\section{Linear-to-parabolic crossover under strong diffusion asymmetry}

A film of amorphous germanium supplies Ge atoms to a film of amorphous silicon, and atoms are taken to exchange far faster in Ge-rich than in Si-rich surroundings. The depth $X$ to which the Si has been converted then grows linearly in time at first and parabolically later. The derivation starts from exchange between atomic planes and gives the complete law $t(X)$.

\subsection{Premises and conventions}

The amorphous network is represented by planes $i=0,1,2,\dots$ parallel to the interface, with spacing $a$ and equal numbers of sites. The Ge atomic fraction of plane $i$ is $c_i$. The model rests on four premises.

\begin{enumerate}
\item Atoms move by exchange of a Ge atom with a Si atom in an adjacent plane. Sites are occupied at random within each plane, and both atoms have the same volume.
\item Mixing is ideal, so the exchange rate between planes $i$ and $i+1$ is the same in both directions:
\begin{equation}
\Gamma_i=\nu\,\exp\!\left[\frac{m\,(c_i+c_{i+1})}{2}\right],\qquad m>0 .
\label{eq:rate}
\end{equation}
Here $\nu$ is the rate in pure Si, and $\nu e^{m}$ is the rate in pure Ge.
\item The Ge film acts as a source that holds $c_0=1$. At $t=0$ all planes $i\ge 1$ have $c_i=0$, and the Si film is thicker than every depth considered.
\item The asymmetry is strong: results are of leading order for $m\to\infty$, with $X$ measured in units of a crossover length $X^*$ found below and time in units of $X^*/K$, where $K$ is the interface speed found below.
\end{enumerate}

Fluxes $J$ are counted as atomic fraction times velocity, that is, number flux times atomic volume, positive from the source into the Si.

\subsection{Exchange equations}

The net transfer of Ge from plane $i$ to plane $i+1$, per site and unit time, is
\begin{equation}
j_i=\Gamma_i\left[c_i(1-c_{i+1})-c_{i+1}(1-c_i)\right]=\Gamma_i\,(c_i-c_{i+1}),
\label{eq:flux}
\end{equation}
because the products $c_ic_{i+1}$ cancel. Conservation gives
\begin{equation}
\frac{dc_i}{dt}=j_{i-1}-j_i,\qquad i\ge 1 .
\label{eq:master}
\end{equation}

The composition never increases away from the source. To see this, let $d_i=c_i-c_{i+1}$, which is non-negative at $t=0$. For $i\ge1$, Eq.~\eqref{eq:master} gives $\dot d_i=j_{i-1}-2j_i+j_{i+1}$, and for $i=0$ it gives $\dot d_0=-j_0+j_1$. When some $d_i$ falls to zero while the others are non-negative, $j_i=0$ and hence $\dot d_i\ge0$. No $d_i$ can therefore become negative.

\subsection{The time to convert one plane}

Suppose that plane $n$ and its neighbours on the source side have been converted to a composition $c_s$, and that plane $n+1$ is still pure Si. Write $w=c_{n+1}$. With the loss to plane $n+2$ left out for the moment,
\begin{equation}
\frac{dw}{dt}=\nu\,e^{m(c_s+w)/2}\,(c_s-w).
\label{eq:fill}
\end{equation}
The rate rises with $w$ through the exponential, so most of the time passes while $w$ is still of order $1/m$. The time to reach $w=c_s/2$ is
\begin{equation}
\tau=\frac{e^{-mc_s/2}}{\nu}\int_0^{c_s/2}\frac{e^{-mw/2}}{c_s-w}\,dw .
\end{equation}
With $y=mw/2$ this becomes
\begin{equation}
\tau=\frac{2\,e^{-mc_s/2}}{m\nu c_s}\int_0^{mc_s/4}\frac{e^{-y}}{1-2y/(mc_s)}\,dy
=\frac{2\,e^{-mc_s/2}}{m\nu c_s}\left[1+\frac{2}{mc_s}+O(m^{-2})\right].
\label{eq:tau}
\end{equation}
The expansion follows from $\int_0^\infty e^{-y}dy=\int_0^\infty y\,e^{-y}dy=1$; the finite upper limit changes the integral by an exponentially small amount.

Three points remain to be justified.

\emph{Leakage ahead of the front.} With plane $n+2$ nearly empty, the ratio of the leakage into it to the gain of plane $n+1$ is
\begin{equation}
\frac{\nu e^{mw/2}\,w}{\nu e^{m(c_s+w)/2}(c_s-w)}=e^{-mc_s/2}\,\frac{w}{c_s-w}\le e^{-mc_s/2}
\end{equation}
for $w\le c_s/2$. Plane $n+2$ thus receives at most $e^{-mc_s/2}c_s/2$ during $\tau$. Even after multiplication by $m$, as it enters the exponent of the rate, this amount vanishes as $m\to\infty$.

\emph{Depletion behind the front during $\tau$.} Up to $w=c_s/2$ the front withdraws Ge at a rate of at most $\nu e^{3mc_s/4}c_s$ per site, and withdraws $c_s/2$ in total. The converted planes exchange at the rate $\Gamma_s=\nu e^{mc_s}$. By diffusion in a half-space, a unit amount withdrawn at its boundary leaves, after a time $t'$, a deficit $1/\sqrt{\pi\Gamma_s t'}$ in the boundary plane. The deficit at a given moment is largest if the whole amount was withdrawn as late as the maximum rate permits, namely during the last interval $\Delta t=1/(2\nu e^{3mc_s/4})$. Hence
\begin{equation}
\delta c\le \nu e^{3mc_s/4}c_s\int_0^{\Delta t}\frac{dt'}{\sqrt{\pi\Gamma_s t'}}
= c_s\sqrt{\frac{2}{\pi}}\;e^{-mc_s/8}.
\end{equation}
Since $m\,\delta c\to0$, the value $c_s$ in Eq.~\eqref{eq:fill} may be held constant.

\emph{Completion and refilling.} When $w=c_s/2$, the sum $c_n+c_{n+1}$ is $3c_s/2$ to leading order. Exchange between these two planes leaves the sum unchanged, and supply from plane $n-1$ raises it. Because the composition does not increase away from the source, $c_n$ and all planes behind it stay at or above $3c_s/4$. Every bond up to the one between planes $n$ and $n+1$ therefore has a rate of at least $\nu e^{3mc_s/4}$. Spreading the missing Ge over $m^2$ planes reduces the deficit to order $1/m^2$ per plane, so that $m$ times the deficit vanishes. This takes a time of order $m^4e^{-3mc_s/4}/\nu$, which is a fraction of order $m^5e^{-mc_s/4}$ of $\tau$. The fraction vanishes as $m\to\infty$, and plane $n+2$ then begins its own waiting time $\tau$.

The interface thus remains atomically sharp: at most one plane at a time is passing between the unconverted and the converted state.

\subsection{The interface transfer coefficient}

Write the composition on the converted side as $c=1-\theta/m$, and let $\theta_s$ be the value of $\theta$ at the interface. For finite $\theta_s$ the prefactor $1/c_s$ in Eq.~\eqref{eq:tau} tends to one, whereas the exponential retains $\theta_s$. The interface speed $v=a/\tau$ is therefore
\begin{equation}
v=K\,e^{-\theta_s/2},\qquad K=\frac{m}{2}\,a\,\nu\,e^{m/2}.
\label{eq:K}
\end{equation}
The factor $\nu e^{m/2}$ is the exchange rate between a pure Ge plane and a pure Si plane. The factor $m/2$ arises because the exchange accelerates as the Si plane takes up Ge.

Each advance by one plane takes up $c_s$ Ge atoms per site, so the mean flux into the interface is $J=c_s v$, which is $v$ to leading order. Since $\theta_s\ge0$, this mean flux cannot exceed $K$.

\subsection{Diffusion through the converted layer}

Inside the converted layer let $u=e^{m(c-1)}=e^{-\theta}$. The bond flux can be compared with differences of $u$ by the identity
\begin{equation}
\frac{e^{mc_i}-e^{mc_{i+1}}}{m}=e^{m(c_i+c_{i+1})/2}\,\frac{2}{m}\sinh\frac{m(c_i-c_{i+1})}{2}.
\label{eq:sinh}
\end{equation}
The total change of $\theta$ across the layer is finite, while the number of planes in it grows without bound as $m\to\infty$, as the value of $X^*$ below confirms. The argument of the hyperbolic sine then tends to zero, and the right-hand side becomes $e^{m(c_i+c_{i+1})/2}(c_i-c_{i+1})$. With $J=a j_i$ this gives
\begin{equation}
J=-\frac{D_1}{m}\,\frac{\partial u}{\partial x},\qquad D_1=a^2\nu e^{m}.
\label{eq:J}
\end{equation}
Here $D_1$ is the interdiffusion coefficient at $c=1$, and the general coefficient is $D(c)=a^2\nu e^{mc}$. The factor $1/m$ appears because a drop of $c$ by $1/m$ already lowers the diffusion coefficient by a factor $e$.

Inserting Eq.~\eqref{eq:J} and $c=1-\theta/m$ into $\partial c/\partial t=-\partial J/\partial x$ yields
\begin{equation}
\frac{\partial\theta}{\partial t}=D_1\frac{\partial}{\partial x}\!\left(e^{-\theta}\frac{\partial\theta}{\partial x}\right).
\end{equation}
Define the scaled variables
\begin{equation}
X^*=\frac{D_1}{mK}=\frac{2a}{m^2}\,e^{m/2},\qquad \xi=\frac{X}{X^*},\qquad \eta=\frac{x}{X^*},\qquad T=\frac{Kt}{X^*}.
\label{eq:Xstar}
\end{equation}
At fixed $\xi$ the number of planes $X/a=2\xi e^{m/2}/m^2$ indeed grows without bound. Since $D_1/(KX^*)=m$, the diffusion equation becomes
\begin{equation}
\frac{\partial}{\partial\eta}\!\left(e^{-\theta}\frac{\partial\theta}{\partial\eta}\right)=\frac{1}{m}\,\frac{\partial\theta}{\partial T}\;\longrightarrow\;0 .
\end{equation}
The flux is therefore uniform across the layer at leading order, and $u=e^{-\theta}$ is linear in $x$. With $u=1$ at the source and $u=u_s$ at the interface,
\begin{equation}
J=\frac{D_1}{m}\,\frac{1-u_s}{X}.
\label{eq:steady}
\end{equation}

\subsection{Interface and layer in series}

The same flux passes through the layer and into the interface. Let $s=v/K=e^{-\theta_s/2}$, so that $u_s=s^2$. Equating $Ks$ to Eq.~\eqref{eq:steady} gives
\begin{equation}
s^2+\xi s-1=0,\qquad s=\frac{\sqrt{\xi^2+4}-\xi}{2},\qquad \frac1s=\frac{\sqrt{\xi^2+4}+\xi}{2}.
\label{eq:s}
\end{equation}
The positive root is required because $v>0$. From $d\xi/dT=s$ and $\xi=0$ at $T=0$,
\begin{equation}
T=\int_0^{\xi}\frac{d\xi'}{s(\xi')}=\frac{\xi^2}{4}+\frac{\xi\sqrt{\xi^2+4}}{4}+\operatorname{arsinh}\frac{\xi}{2}.
\label{eq:T}
\end{equation}
The substitution $\xi=2\sinh p$ gives $s=e^{-p}$ and the equivalent form
\begin{equation}
\frac{X}{X^*}=2\sinh p,\qquad \frac{Kt}{X^*}=p+\frac{e^{2p}-1}{2}.
\label{eq:law}
\end{equation}
It also gives $\theta_s=2p$, which is finite at fixed $\xi$, as was assumed.

\subsection{Limits and bounds}

For $\xi\to0$, $T/\xi\to1$; for $\xi\to\infty$, $T/\xi^2\to1/2$. In dimensional form,
\begin{equation}
X\simeq Kt\quad(X\ll X^*),\qquad X^2\simeq \frac{2D_1}{m}\,t\quad(X\gg X^*).
\label{eq:limits}
\end{equation}
The second limit is taken after $m\to\infty$. The parabolic law by itself would require the speed $D_1/(mX)$, which exceeds the bound $K$ when $X<X^*$. The crossover length is thus the depth at which the two limiting speeds are equal.

The plot below shows the scaled time $Kt/X^*$ of Eq.~\eqref{eq:law} against the scaled depth $X/X^*$, together with the two limits of Eq.~\eqref{eq:limits}; in these variables no parameter remains to be fixed. The full law lies above both limits and passes gradually from the linear to the parabolic one. The limiting times themselves are equal at $X=2X^*$, twice the depth at which the limiting speeds agree.

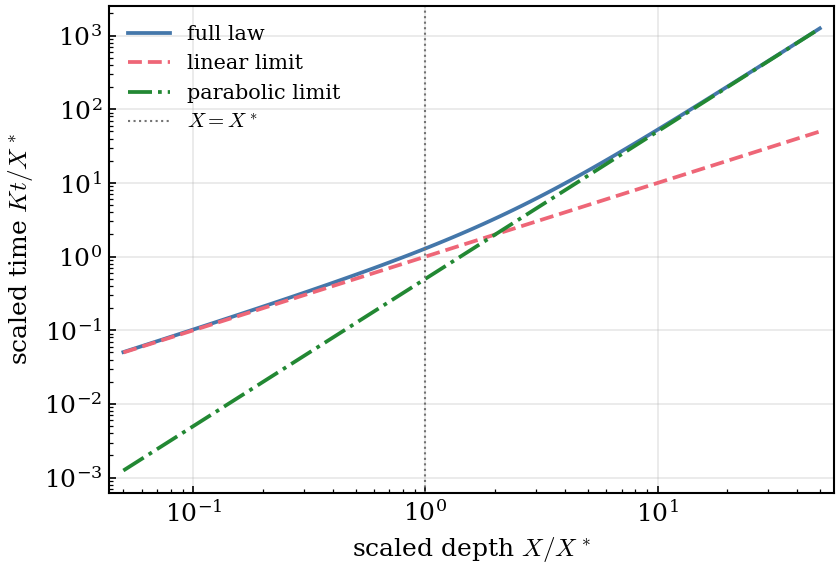

Adding the two limiting times gives the series estimate
\begin{equation}
t_{\mathrm{ser}}=\frac{X}{K}+\frac{mX^2}{2D_1}=\frac{X^*}{K}\left(\xi+\frac{\xi^2}{2}\right).
\label{eq:series}
\end{equation}
Its derivative with respect to $\xi$, in units of $X^*/K$, is $1+\xi$, to be compared with $1/s$. With $q=e^{-p}$, so that $\xi=1/q-q$, the ratio of the two is
\begin{equation}
(1+\xi)\,s=1+q-q^2,\qquad 0<q\le1 .
\end{equation}
This ratio is at least 1 and has its maximum, 5/4, at $q=1/2$. Integration from $\xi=0$ gives
\begin{equation}
\frac45\left(\frac{X}{K}+\frac{mX^2}{2D_1}\right)\le t\le \frac{X}{K}+\frac{mX^2}{2D_1}.
\label{eq:bounds}
\end{equation}
The sum of a linear and a parabolic term therefore brackets the leading-order law at every scaled depth.

The local growth exponent is
\begin{equation}
\kappa=\frac{d\ln X}{d\ln t}=\frac{vt}{X}=\frac{T\,e^{-p}}{\xi},
\label{eq:exponent}
\end{equation}
which tends to 1 for small $\xi$ and to 1/2 for large $\xi$.

\subsection{Numerical illustration: a model amorphous Si--Ge bilayer}

Consider a model bilayer with the assumed parameters $a=$ 0.25 nm, $m=$ 20 and $\nu=$ 10⁻⁸ s$^{-1}$. The leading-order formulas are evaluated at this finite $m$.

The assumed $m$ makes the exchange rate in pure Ge larger than that in pure Si by a factor $e^m=$ 4.85 × 10⁸. Equations~\eqref{eq:K}, \eqref{eq:J} and \eqref{eq:Xstar} give
\begin{itemize}
\item a transfer coefficient $K=$ 1.98 nm/h;
\item a diffusion coefficient $D_1=$ 0.303 nm$^2$/s;
\item a crossover length $X^*=$ 27.5 nm, equal to 110 plane spacings.
\end{itemize}

For three converted depths, Eqs.~\eqref{eq:law}, \eqref{eq:series} and \eqref{eq:exponent} give the following times and exponents.

\begin{center}
\begin{tabular}{cccc}
$X$ (nm) & $t$ (h) & $t_{\mathrm{ser}}$ (h) & $\kappa$\\
\hline
10 & 5.53 & 5.96 & 0.915\\
30 & 20.0 & 23.4 & 0.784\\
100 & 117 & 142 & 0.596
\end{tabular}
\end{center}

The first depth lies below $X^*$ and its exponent is closer to 1 than to 1/2. The last depth lies above $X^*$ and its exponent is closer to 1/2. In this model, a Si film of 10 nm is therefore consumed in the interface-limited part of the crossover, and a film of 100 nm reaches the diffusion-limited part before it is consumed.